# Removal-rate maximum from fluid load sharing

## Model and statement

A flat glass disc slides at speed $U$ over a pad flooded with ceria slurry. It is pressed down with nominal pressure $P$, the load divided by the disc area. Pressures are measured from ambient.

**Geometry.** The pad is a row of identical lands, each of length $L$ in the sliding direction. Grooves of zero width separate them and stay at ambient pressure. The lands are taken as infinitely wide and the rim of the disc is left out, so one land represents the whole contact. Forces and fluxes are per unit width.

In the frame of the pad the glass is the plane $y=0$ and moves in the $+x$ direction. The land surface lies at $y=H(x)$, with

$$H=h\eta,\qquad \eta=1+K-\frac{Kx}{L},\qquad 0\le x\le L .$$

Here $h$ is the outlet gap and $K>0$ is the taper. The gap converges from $(1+K)h$ to $h$.

**Asperities.** They stand on the land and touch the glass. They are rigid in compression, carry no tension and occupy a vanishing fraction of the area. While loaded they fix $H(x)$, and they do not obstruct the flow.

**Slurry.** It is an incompressible Newtonian liquid of constant viscosity $\mu$ and density $\rho$. It fills the gap and does not slip at the walls. We work in the thin-film, inertia-free limit,

$$\frac{(1+K)h}{L}\ll1,\qquad \frac{\rho U(1+K)^2h^2}{\mu L}\ll1 .$$

**Notation.** The mean fluid pressure is $p_f$, the asperity force per nominal area is $p_a$, and the mean thickness of glass removed per unit time is $R$. A constant Preston coefficient $k$ contains the chemical and mechanical action of the ceria.

**Result.** The fluid carries $p_f=c\mu UL/h^2$, where the number $c$ is set by the shape of the gap. Up to the lift-off speed $U_L$,

$$R=kU\left(P-\frac{c\mu UL}{h^2}\right),\qquad 0\le U\le U_L=\frac{Ph^2}{c\mu L}. \tag{1}$$

The rate has its maximum at

$$U^*=\frac{Ph^2}{2c\mu L}=\frac{U_L}{2},\qquad R^*=\frac{kPU^*}{2}=\frac{kP^2h^2}{4c\mu L}. \tag{2}$$

## Route 1: pressure field and force balance

**Velocity.** In a thin film the pressure $p$ does not vary across the gap, and the momentum balance is $\mu\,\partial_y^2u=p'(x)$. With $u=U$ at $y=0$ and $u=0$ at $y=H$,

$$u=U\left(1-\frac yH\right)-\frac{p'}{2\mu}\,y(H-y).$$

**Flux.** Integration across the gap gives

$$q=\frac{UH}{2}-\frac{H^3p'}{12\mu}.$$

In steady flow $q$ is independent of $x$. Solving for the gradient gives the integrated Reynolds equation,

$$p'=\frac{6\mu U}{H^2}-\frac{12\mu q}{H^3}.$$

**Pressure.** Integrate from the inlet, where $p=0$ and $\eta=1+K$, using $dx=-(L/K)\,d\eta$:

$$p=\frac{6\mu L}{Kh^2}\left[U\left(\frac1\eta-\frac1{1+K}\right)-\frac qh\left(\frac1{\eta^2}-\frac1{(1+K)^2}\right)\right].$$

The outlet condition, $p=0$ at $\eta=1$, fixes the flux:

$$q=Uh\,\frac{1+K}{2+K}.$$

Substitute and factorise:

$$p=\frac{6\mu UL}{h^2}\,\frac{(1+K-\eta)(\eta-1)}{K(2+K)\,\eta^2}.$$

Both factors in the numerator are positive for $1<\eta<1+K$. The film pressure is therefore above ambient throughout the interior of the land.

**Fluid load.** The mean over the land is $p_f=K^{-1}\int_1^{1+K}p\,d\eta$. The integral needed is

$$\int_1^{1+K}\left(-1+\frac{2+K}{\eta}-\frac{1+K}{\eta^2}\right)d\eta=(2+K)\left[\ln(1+K)-\frac{K}{1+K/2}\right].$$

Hence

$$p_f=\frac{c\mu UL}{h^2},\qquad c=\frac{6}{K^2}\left[\ln(1+K)-\frac{K}{1+K/2}\right]. \tag{3}$$

Since $p>0$ inside the land, $c>0$.

**Force balance.** The glass has no normal acceleration, so $P=p_a+p_f$ and

$$p_a=P-\frac{c\mu UL}{h^2}.$$

This falls linearly with speed and reaches zero at $U_L=Ph^2/(c\mu L)$. A higher speed at the same gap would require $p_a<0$. The asperities cannot pull, so the glass lifts off.

**Removal.** Take Preston's law as a local premise: where the solid contact stress is $\sigma$, the glass recedes at the rate $kU\sigma$. Between contacts $\sigma=0$. The area average of $\sigma$ is $p_a$, and the law is linear in $\sigma$, so $R=kUp_a$. This is Eq. (1). Beyond lift-off there is no contact and $R=0$.

**Maximum.** Differentiate Eq. (1) at fixed $P$ and $h$:

$$\frac{dR}{dU}=k\left(P-\frac{2c\mu UL}{h^2}\right),\qquad \frac{d^2R}{dU^2}=-\frac{2kc\mu L}{h^2}<0 .$$

The slope vanishes at $U^*=Ph^2/(2c\mu L)$, which lies inside the contact range. The negative second derivative makes this the maximum. There $p_a=P/2$, so $R^*=kPU^*/2$, which is Eq. (2).

## Route 2: minimum dissipation and an inequality

This route obtains the lift from the dissipated power, without a pressure field. It uses two theorems of inertia-free Newtonian flow with prescribed wall velocities and open ends at ambient pressure.

- **Helmholtz's theorem.** Among incompressible velocity fields that match the wall velocities, the actual flow has the least dissipation, $\Phi_{\min}$.
- **Lorentz's reciprocal theorem.** The matrix relating wall velocities to viscous forces is symmetric. Since $\Phi_{\min}$ is the quadratic form of that matrix, the fluid force along a wall velocity $V$ is $-\tfrac{1}{2}\,\partial\Phi_{\min}/\partial V$.

**Trial motion.** Let the glass slide at $U$ and also move away from the pad at a speed $V$, to be set to zero at the end. Conservation of volume requires $dq/dx=-V$, so

$$q(x)=q_0-Vx ,$$

with the inlet flux $q_0$ still free.

**Minimum over profiles.** At a given $x$ the dissipation per unit area is $\mu\int_0^H(\partial_yu)^2dy$. Define $s=q-UH/2$, the flux in excess of simple shear. Any profile with the right wall velocities and flux can be written

$$u=U\left(1-\frac yH\right)+\frac{6s\,y(H-y)}{H^3}+v(y),$$

where $v$ vanishes at both walls and has zero integral across the gap.

The three terms do not mix in the dissipation. The linear term has a constant slope, and the slopes of the other two integrate to zero. The parabola has constant curvature, so integration by parts turns its cross term with $v$ into a multiple of $\int v\,dy=0$. Thus

$$\mu\int_0^H(\partial_yu)^2dy=\frac{\mu U^2}{H}+\frac{12\mu s^2}{H^3}+\mu\int_0^H(\partial_yv)^2dy .$$

The minimum is at $v=0$.

**Minimum over the inlet flux.** Define the integrals $I_n$ and a weighted mean by

$$I_n=\int_0^L\frac{dx}{H^n},\qquad \langle a\rangle=\frac1{I_3}\int_0^L\frac{a\,dx}{H^3}.$$

Write $\operatorname{Cov}(a_1,a_2)=\langle a_1a_2\rangle-\langle a_1\rangle\langle a_2\rangle$ and $\operatorname{Var}a=\operatorname{Cov}(a,a)$. The dissipation over the land is

$$\Phi=\mu U^2I_1+12\mu I_3\left\langle\left(q_0-Vx-\tfrac{1}{2}UH\right)^2\right\rangle .$$

A mean square deviation is least about the mean, so $q_0=\langle Vx+UH/2\rangle$ and

$$\Phi_{\min}=\mu U^2I_1+12\mu I_3\left[V^2\operatorname{Var}x+UV\operatorname{Cov}(x,H)+\tfrac{1}{4}U^2\operatorname{Var}H\right].$$

**Lift.** The fluid force along $V$ is $p_fL$. At $V=0$ it comes from the cross term:

$$p_fL=-\frac{1}{2}\,\frac{\partial\Phi_{\min}}{\partial V}\bigg|_{V=0}=-6\mu UI_3\operatorname{Cov}(x,H). \tag{4}$$

For the linear taper $x=L(1+K-\eta)/K$, so $\operatorname{Cov}(x,H)=-(Lh/K)\operatorname{Var}\eta$. Introduce the moments $m_n=\int_1^{1+K}\eta^{-n}d\eta$:

$$m_1=\ln(1+K),\qquad m_2=\frac{K}{1+K},\qquad m_3=\frac{K(2+K)}{2(1+K)^2}.$$

Then $I_3=Lm_3/(Kh^3)$ and $\operatorname{Var}\eta=m_1/m_3-(m_2/m_3)^2$. Equation (4) becomes

$$p_f=\frac{\mu UL}{h^2}\,\frac{6}{K^2}\left(m_1-\frac{m_2^2}{m_3}\right).$$

Since $m_2^2/m_3=K/(1+K/2)$, the coefficient is the $c$ of Eq. (3).

**Virtual power.** In equilibrium the load, the asperities and the fluid do zero net work in a virtual normal motion: $(-P+p_a+p_f)LV=0$. Hence $p_a+p_f=P$. The fluid takes the whole load at $U_L=Ph^2/(c\mu L)$, and because $p_f$ is proportional to speed,

$$U=U_L\,\frac{p_f}{P}.$$

**Removal from work.** Let the asperities slide with a constant friction coefficient $f$. They dissipate the power $fp_aU$ per unit area. Assume that each unit volume of glass removed costs a fixed amount $E$ of this work, and that viscous dissipation removes none. Then $R=fp_aU/E$, which is Eq. (1) with $k=f/E$.

**Bound.** Eliminate the speed. The rate becomes a product of the two load shares, whose sum is fixed:

$$R=\frac{kU_L}{P}\,p_ap_f=\frac{kU_L}{4P}\left[P^2-(p_a-p_f)^2\right]\le\frac{kPU_L}{4}.$$

Equality holds when $p_a=p_f=P/2$, that is, at $U=U_L/2$. The bound then equals $kPU^*/2$, which is Eq. (2).

Exchanging $p_a$ and $p_f$ leaves the product unchanged. The speeds $U$ and $U_L-U$ therefore give the same rate.

## What each route assumes

**Both routes** use the thin, inertia-free Newtonian film, ambient pressure in the grooves and a gap fixed by the asperities. They hold $P$, $\mu$ and $k$ constant as the speed changes. Their range is $0\le U\le U_L$.

| Step | Route 1 | Route 2 |
|---|---|---|
| Flow | Local momentum balance, constant flux | Least dissipation at conserved volume |
| Ends of the land | $p=0$ at inlet and outlet | Inlet flux free, no work done at the ends |
| Lift | Integral of the pressure | Reciprocal theorem, with a trial normal speed |
| Removal | Local rate linear in contact stress | Removed volume proportional to total friction work |
| Meaning of $k$ | Coefficient of the local law | Ratio $f/E$ |
| Maximum | Derivative of $R(U)$ | Bound on a product at fixed sum |

**Gap shape.** Route 1 uses the linear taper from the pressure integration onward. Route 2 reaches Eq. (4) for a general thin profile. The covariance is half the weighted mean of $(x_1-x_2)[H(x_1)-H(x_2)]$ over pairs of points. It is negative for any converging gap, so $c>0$ and Eq. (2) holds with the $c$ of that shape. For a uniform gap the covariance vanishes, and $R=kPU$ has no maximum.

**Fixed gap.** To give "nearly fixed" a measure, replace the rigid asperities by linear springs that compress by $\delta$ under the full pressure $P$. Let $h$, $K$, $c$, $U_L$, $U^*$ and $R^*$ keep their values for the gap at rest, and put $\phi=p_f/P$. In sliding the gap opens uniformly by $\delta\phi$, while the taper height $Kh$ is unchanged.

Write Eq. (3) as $p_f=6\mu UL\,g(K)/(Kh)^2$, where

$$g(K)=\ln(1+K)-\frac{K}{1+K/2},\qquad g'(K)=\frac{K^2}{(1+K)(2+K)^2}.$$

The opening changes the argument of $g$ to $K/(1+\delta\phi/h)$. To first order in $\delta/h$,

$$U=U_L\,\phi(1+b\phi),\qquad R=kPU_L\,\phi(1-\phi)(1+b\phi),\qquad b=\frac{Kg'(K)}{g(K)}\,\frac{\delta}{h}.$$

The maximum satisfies $1-2\phi+b(2\phi-3\phi^2)=0$, so $\phi=\tfrac{1}{2}+b/8$ to this order. The peak speed becomes $U^*(1+3b/4)$, the peak rate $R^*(1+b/2)$ and the lift-off speed $U_L(1+b)$. The fixed-gap premise of both routes is thus the condition $b\ll1$.

## Numbers for a model polisher

Take $P$ = 30 kPa. The following model parameters are assumed:

- Pad: $L$ = 10 mm, $h$ = 10 µm, $K$ = 1.
- Slurry: $\mu$ = 0.002 Pa s, $\rho$ = 1000 kg/m³.
- Preston coefficient: $k$ = 1.0 × 10⁻¹² Pa⁻¹.

Equation (3) gives $c$ = 0.159. The model lifts off at $U_L$ = 0.944 m/s. Its rate peaks at $U^*$ = 0.472 m/s with $R^*$ = 7.08 nm/s, half the value $kPU^*$ = 14.2 nm/s that the asperities would give under the full load.

The two film parameters are $(1+K)h/L$ = 0.0020 and, at lift-off, $\rho U_L(1+K)^2h^2/(\mu L)$ = 0.019. Both are small compared with 1, as the premises require.

An assumed asperity compression $\delta$ = 0.2 µm gives $b$ = 0.042. To first order this raises the peak speed by 3.1 % and the peak rate by 2.1 %.

Equation (1) and its first-order correction for compliant asperities give the two curves of rate against speed, drawn for the model polisher at $P$ = 30 kPa with $h$ = 10 µm at rest. With a fixed gap the rate is a parabola that peaks at $U^*$, where the fluid carries half the load, and returns to zero at $U_L$. With $b$ = 0.042 the curve is almost the same at low speed, then peaks slightly higher and reaches lift-off 4.2 % later.

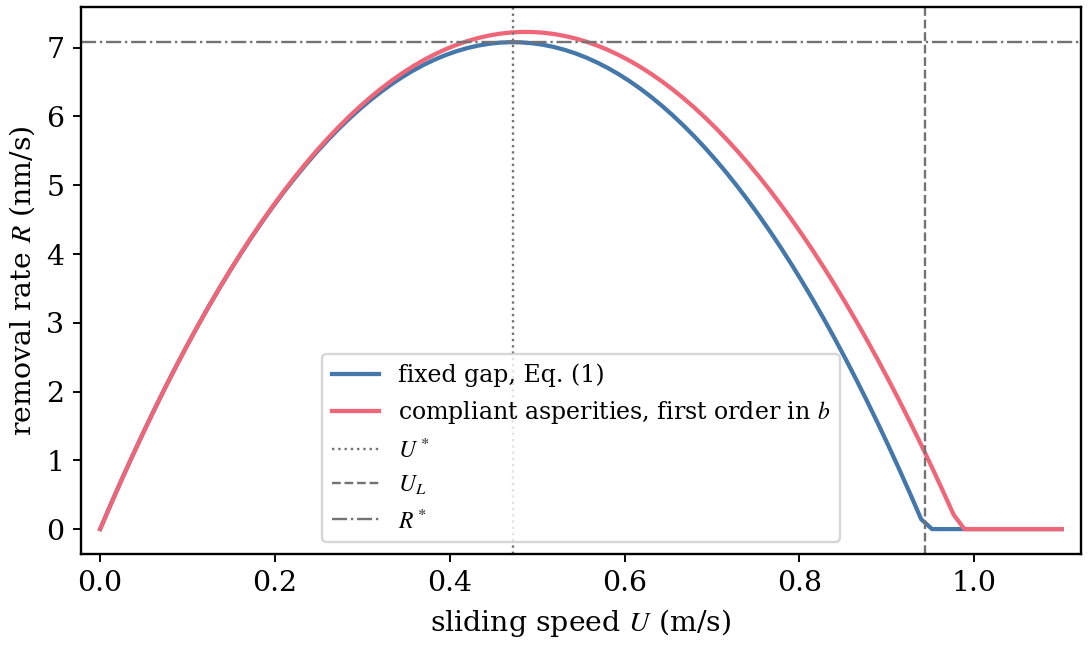

